\section*{Equivalent oxidation time of a linear temperature ramp}

\subsection*{Model, conventions and claim}

I consider an oxide of thickness $x$ growing during a spike anneal. The wafer heats at 250 K/s to a peak of 1100 $^\circ$C. I want the length of a hold at the peak temperature that would grow the same oxide as the heating ramp. Temperatures in the formulas are absolute, $k$ is the Boltzmann constant, and the activation energy $E>0$ is counted per particle.

My growth law has a temperature factor and a thickness factor,
\begin{equation}
\frac{dx}{dt}=K(T)\,f(x),\qquad K(T)=K_\infty e^{-E/kT},
\label{growth}
\end{equation}
with $f$ positive and continuous, and with $K_\infty$ and $E$ constant over the ramp. Dividing by $f$ and integrating from the initial thickness $x_i$ to the final thickness $x_f$ gives
\begin{equation}
\int_{x_i}^{x_f}\frac{dx}{f(x)}=\int K(T(t))\,dt\equiv G .
\label{G}
\end{equation}
The left side increases with $x_f$. Two temperature programs that start from the same $x_i$ and have the same growth integral $G$ therefore end at the same thickness.

Linear growth has $f=1$, and then $x_f-x_i=G$. Parabolic growth has $f=1/(2x)$ with $x_i>0$, and then $x_f^2-x_i^2=G$. The linear-parabolic law $dx/dt=B/(2x+A)$ also fits \eqref{growth} if $B$ and $B/A$ are Arrhenius coefficients with the same energy. Their quotient $A$ is then constant, and I can set $K=B$ and $f=1/(2x+A)$.

The ramp starts at $T_0>0$, has a constant rate $b>0$ and ends at $T_p>T_0$. I define its equivalent time as the duration of a hold at $T_p$ with the same growth integral,
\begin{equation}
t_{\rm eq}=\frac{1}{K(T_p)}\int_{\rm ramp}K(T(t))\,dt .
\label{def}
\end{equation}
The prefactor $K_\infty$ cancels. I use the abbreviations
\begin{equation}
\varepsilon=\frac{kT_p}{E},\quad
\tau=\frac{kT_p^2}{Eb},\quad
r=\frac{T_0}{T_p},\quad
Y=\frac{E}{k}\left(\frac1{T_0}-\frac1{T_p}\right)=\frac{1-r}{r\varepsilon}.
\label{abbr}
\end{equation}
The claim is that, for $\varepsilon\to0$ at fixed $r<1$,
\begin{equation}
t_{\rm eq}=\frac{kT_p^2}{Eb}\left[1-\frac{2kT_p}{E}+O(\varepsilon^2)\right].
\label{claim}
\end{equation}
I derive it twice. The first route evaluates the growth integral. The second never evaluates it, and follows the equivalent time along the ramp through a differential equation.

\subsection*{First derivation: integrating over the logarithm of the coefficient}

I count time backwards from the peak. At a time $s$ before the peak the temperature is $T=T_p-bs$. With $s=\tau z$ I have $bs=\varepsilon T_p z$, so $T=T_p(1-\varepsilon z)$. The coefficient relative to its peak value is
\begin{equation}
\frac{K(T)}{K(T_p)}
=\exp\left[-\frac1\varepsilon\left(\frac1{1-\varepsilon z}-1\right)\right]
=\exp\left(-\frac{z}{1-\varepsilon z}\right).
\label{ratio}
\end{equation}
The ramp begins at $z=(1-r)/\varepsilon$, and \eqref{def} becomes
\begin{equation}
\frac{t_{\rm eq}}{\tau}=\int_0^{(1-r)/\varepsilon}
\exp\left(-\frac{z}{1-\varepsilon z}\right)dz .
\label{zint}
\end{equation}

The exponent itself is the convenient variable. I set
\begin{equation}
y=\ln\frac{K(T_p)}{K(T)}=\frac{z}{1-\varepsilon z},\qquad
z=\frac{y}{1+\varepsilon y},\qquad
dz=\frac{dy}{(1+\varepsilon y)^2}.
\label{sub}
\end{equation}
At the peak $y=0$. At the start $1-\varepsilon z=r$, so $y=(1-r)/(r\varepsilon)=Y$. This gives
\begin{equation}
\frac{t_{\rm eq}}{\tau}=\int_0^{Y}\frac{e^{-y}}{(1+\varepsilon y)^2}\,dy
=\int_0^{\infty}\frac{e^{-y}}{(1+\varepsilon y)^2}\,dy-\delta ,
\label{yint}
\end{equation}
where $\delta$ is the part of the infinite integral beyond $Y$. In the integrand, only the algebraic factor now contains $\varepsilon$.

To bound the algebraic factor I put $w=\varepsilon y\ge0$ and multiply out:
\begin{align}
(1+w)^2(1-2w)&=1-3w^2-2w^3\le1,\\
(1+w)^2(1-2w+3w^2)&=1+4w^3+3w^4\ge1 .
\end{align}
Dividing by $(1+w)^2$ gives
\begin{equation}
1-2\varepsilon y\le\frac1{(1+\varepsilon y)^2}
\le1-2\varepsilon y+3\varepsilon^2y^2 .
\label{sandwich}
\end{equation}
Equality holds at $y=0$ and nowhere else on the interval. I multiply by $e^{-y}$ and integrate from zero to infinity with $\int_0^\infty y^n e^{-y}dy=n!$. The result is
\begin{equation}
1-2\varepsilon<\int_0^\infty\frac{e^{-y}}{(1+\varepsilon y)^2}\,dy
<1-2\varepsilon+6\varepsilon^2 .
\label{infbound}
\end{equation}

The finite starting temperature remains. For $y>Y$ the algebraic factor is smaller than its value at $Y$, where $1+\varepsilon Y=1/r$. Hence
\begin{equation}
0<\delta<\frac{e^{-Y}}{(1+\varepsilon Y)^2}=r^2e^{-Y}.
\label{delta}
\end{equation}
Together, \eqref{yint}, \eqref{infbound} and \eqref{delta} give
\begin{equation}
1-2\varepsilon-r^2e^{-Y}<\frac{t_{\rm eq}}{\tau}<1-2\varepsilon+6\varepsilon^2 .
\label{boundA}
\end{equation}

The starting term must not compete with the correction $-2\varepsilon$. Since $e^Y>Y^2/2$ for $Y>0$,
\begin{equation}
r^2e^{-Y}<\frac{2r^2}{Y^2}=\frac{2r^4\varepsilon^2}{(1-r)^2},
\label{startorder}
\end{equation}
which is of order $\varepsilon^2$ at fixed $r$. The two sides of \eqref{boundA} therefore agree through first order in $\varepsilon$, and \eqref{claim} follows.

This route also shows where the 2 comes from. The Jacobian in \eqref{sub} has the power $-2$, and the mean of $y$ with weight $e^{-y}$ is 1. Their product with $\varepsilon$ is the correction $-2\varepsilon$.

\subsection*{Second derivation: a differential equation along the ramp}

I now stop the ramp in thought at an intermediate temperature $T$. Let $G(T)$ be the growth integral collected since $T_0$, and let
\begin{equation}
\theta(T)=\frac{G(T)}{K(T)}
\label{theta}
\end{equation}
be the hold time at the current temperature that would collect the same amount. The wanted quantity is $t_{\rm eq}=\theta(T_p)$, and the start gives $\theta(T_0)=0$.

During the ramp $dG/dt=K$. The Arrhenius law gives $d\ln K/dt=Eb/(kT^2)$. Differentiating \eqref{theta} yields
\begin{equation}
\frac{d\theta}{dt}=1-\frac{Eb}{kT^2}\,\theta .
\label{ode}
\end{equation}
The first term is the clock: each second of ramp adds one second at the current temperature. The second term is the revaluation of the earlier growth, which is worth less hold time as the reference temperature rises. The two terms cancel at $\theta=kT^2/(Eb)$, which is the leading form of the claim. This balance value itself rises during the ramp, at the rate
\begin{equation}
\frac{d}{dt}\left(\frac{kT^2}{Eb}\right)=\frac{2kT}{E}.
\label{drift}
\end{equation}
That drift produces the correction, as I now show.

Let $p=kT/E$ be the running dimensionless temperature. It goes from $p_0=r\varepsilon$ to $\varepsilon$. I write $\theta=(kT^2/Eb)\,g(p)=(E/kb)\,p^2g(p)$. Since $dp/dt=kb/E$, equation \eqref{ode} turns into
\begin{equation}
p^2g'+(1+2p)\,g=1,\qquad g(p_0)=0 .
\label{gode}
\end{equation}
I look for a formal solution $\sum_n c_np^n$. Comparing powers gives $c_0=1$ and $c_n=-(n+1)c_{n-1}$, so the first coefficients are $1,-2,6$. The ratio of successive terms has the magnitude $(n+2)p$, which grows without bound with $n$. The series diverges for every $p>0$, so I use its first terms as trial functions and control the difference by signs.

The trial functions are $g_1=1-2p$ and $g_2=1-2p+6p^2$. Inserting them leaves the residuals
\begin{align}
1-(1+2p)g_1-p^2g_1'&=6p^2,\label{res1}\\
1-(1+2p)g_2-p^2g_2'&=-24p^3.\label{res2}
\end{align}

\emph{Upper bound.} The difference $D=g-g_2$ obeys
\begin{equation}
p^2D'+(1+2p)D=-24p^3 .
\label{D}
\end{equation}
At the start $D(p_0)=-g_2(p_0)<0$, because $g_2=(1-p)^2+5p^2$ is positive. Suppose $D$ reached zero later, for the first time at some $p$. Coming from negative values it would need $D'\ge0$ there, while \eqref{D} gives $D'=-24p<0$. This is a contradiction, so $D$ stays negative and
\begin{equation}
g(\varepsilon)<1-2\varepsilon+6\varepsilon^2 .
\label{upB}
\end{equation}

\emph{Lower bound.} The start value $g=0$ lies away from $g_1$, so I first remove the memory of the start. The homogeneous equation $p^2H'+(1+2p)H=0$ has solutions proportional to $e^{1/p}/p^2$. I choose the one with $H(p_0)=-g_1(p_0)=-(1-2p_0)$:
\begin{equation}
H(p)=-(1-2p_0)\left(\frac{p_0}{p}\right)^2
\exp\left(\frac1p-\frac1{p_0}\right).
\label{H}
\end{equation}
The function $V=g-g_1-H$ then satisfies
\begin{equation}
p^2V'+(1+2p)V=6p^2,\qquad V(p_0)=0 .
\label{V}
\end{equation}
At $p_0$ this gives $V'=6$, so $V$ becomes positive at once. A first return to zero from above would need $V'\le0$, but \eqref{V} again gives $V'=6$ at any zero. Hence $V>0$ up to the peak. With $p_0/\varepsilon=r$ and $1/p_0-1/\varepsilon=Y$ I obtain
\begin{equation}
g(\varepsilon)>1-2\varepsilon-(1-2r\varepsilon)\,r^2e^{-Y}.
\label{lowB}
\end{equation}

Now $t_{\rm eq}=\tau g(\varepsilon)$. At fixed $r$, $Y=(1-r)/(r\varepsilon)$ grows as $1/\varepsilon$, and $e^{-Y}$ falls faster than any power of $\varepsilon$. The bounds \eqref{upB} and \eqref{lowB} thus agree through first order, and \eqref{claim} follows a second time. Here the 2 is the exponent of $T$ in the balance time $kT^2/(Eb)$, brought down by the derivative in \eqref{drift}.

\subsection*{What each route assumes}

Both routes use a separable growth law, one Arrhenius coefficient with constant $K_\infty$ and $E$ from $T_0$ to $T_p$, and a constant ramp rate. Both count the growth from $T_0$ onwards. The bounds hold for every $\varepsilon>0$ and $0<r<1$. The limit $\varepsilon\to0$ at fixed $r$ enters when I call $-2\varepsilon$ the leading correction.

The first route needs the whole ramp at once. It uses the monotonic relation between time and $K$, so that $y$ can replace $t$. It uses the constant rate and the Arrhenius form together, since they produce the Jacobian $(1+\varepsilon y)^{-2}$. The rest is a polynomial inequality and the integrals of $y^ne^{-y}$. It needs no differential equation and no trial solution.

The second route needs local information: the rate of change of $G$ and of $\ln K$ at the current temperature, and the start value of $\theta$. It uses the differentiability of $g$ in the sign arguments. The constant rate enters through \eqref{drift}. If $b$ were a differentiable function of $T$, the derivative of the balance time would be
\begin{equation}
\frac{d}{dt}\left(\frac{kT^2}{Eb}\right)=\frac{2kT}{E}-\frac{kT^2}{E\,b}\frac{db}{dT},
\end{equation}
so the coefficient 2 by itself belongs to a linear ramp.

The routes also treat earlier growth differently. In the first, a growth integral $G_i$ collected before the ramp is a separate addend $G_i/K(T_p)$. In the second it is a start value $\theta_i=G_i/K(T_0)$. Equation \eqref{ode} is linear, and its homogeneous solution is proportional to $1/K$, so this start value adds $\theta_iK(T_0)/K(T_p)=\theta_ie^{-Y}$ at the peak. The two addends are equal.

\subsection*{The spike in numbers}

For the ramp at 250 K/s to 1100 $^\circ$C, which is 1373.15 K, I use a model oxide with an assumed activation energy of 2 eV and an assumed ramp start at 650 $^\circ$C. All times below are results of this model. The small parameter is $\varepsilon=$ 0.0592, and the start sits at $Y=$ 8.24.

\begin{center}
\begin{tabular}{ll}
Expression & Time (s)\\
\hline
$\tau$ & 0.3250\\
$\tau(1-2\varepsilon)$ & 0.2865\\
$\tau(1-2\varepsilon+6\varepsilon^2)$ & 0.2933\\
Numerical integral \eqref{def} & 0.2920
\end{tabular}
\end{center}

The leading form exceeds the numerical integral by 11.3 \%. With the first correction the result lies below the integral by 1.89 \%. The bound $r^2e^{-Y}$ on the effect of the starting temperature is 0.012 \% of $\tau$, which is less than a hundredth of the correction $2\varepsilon$.

How far does the first correction carry as $\varepsilon$ grows? The plot shows $t_{\rm eq}/\tau$ from the numerical integral and from the truncated expansions, at fixed $r=$ 0.672, with the model oxide marked at $\varepsilon=$ 0.0592. The integral runs between the forms of first and second order, which both merge with it towards small $\varepsilon$ and move away from it on opposite sides as $\varepsilon$ increases.

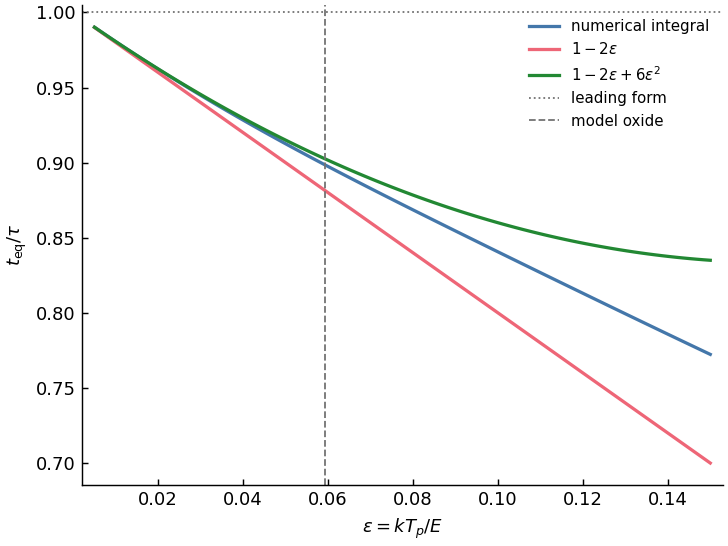

The temperature span that belongs to $\tau$ is $b\tau=kT_p^2/E=$ 81.2 K. By \eqref{ratio} with $z=1$, the coefficient at this distance below the peak is $e^{-1/(1-\varepsilon)}=$ 0.345 of its peak value. The last 200 K of the ramp contribute 95.9 \% of its growth integral.

The cooling flank follows from the same integral. If the wafer cools linearly at a rate $c$ from $T_p$ back to $T_0$, then $dt=-dT/c$ and
\begin{equation}
\int_{\rm cool}K\,dt=\frac1c\int_{T_0}^{T_p}K\,dT
=\frac bc\,K(T_p)\,t_{\rm eq}.
\end{equation}
A spike without a hold is therefore equivalent to $t_{\rm eq}(1+b/c)$ at the peak temperature. With an assumed cooling rate of 100 K/s the cooling flank counts 0.730 s and the whole spike 1.02 s. For linear growth with an assumed peak coefficient of 1 nm/s, the spike adds 1.02 nm of oxide.

Finally I ask how an error in the peak temperature acts on the heating flank. At fixed $b$ and $T_0$, $G=b^{-1}\int_{T_0}^{T_p}K\,dT$, so
\begin{equation}
\frac{d\ln G}{dT_p}=\frac{K(T_p)}{bG}=\frac1{b\,t_{\rm eq}} .
\label{sens}
\end{equation}
For the model this is 1.37 \% per kelvin. A hold of fixed duration has the sensitivity $d\ln K/dT_p=E/(kT_p^2)=1/(b\tau)$, here 1.23 \% per kelvin. Equation \eqref{yint} gives $t_{\rm eq}<\tau$, because its integrand is smaller than $e^{-y}$ for $y>0$. The ramp is thus more sensitive to its end temperature than the hold, by the factor $\tau/t_{\rm eq}=1+2\varepsilon+O(\varepsilon^2)$.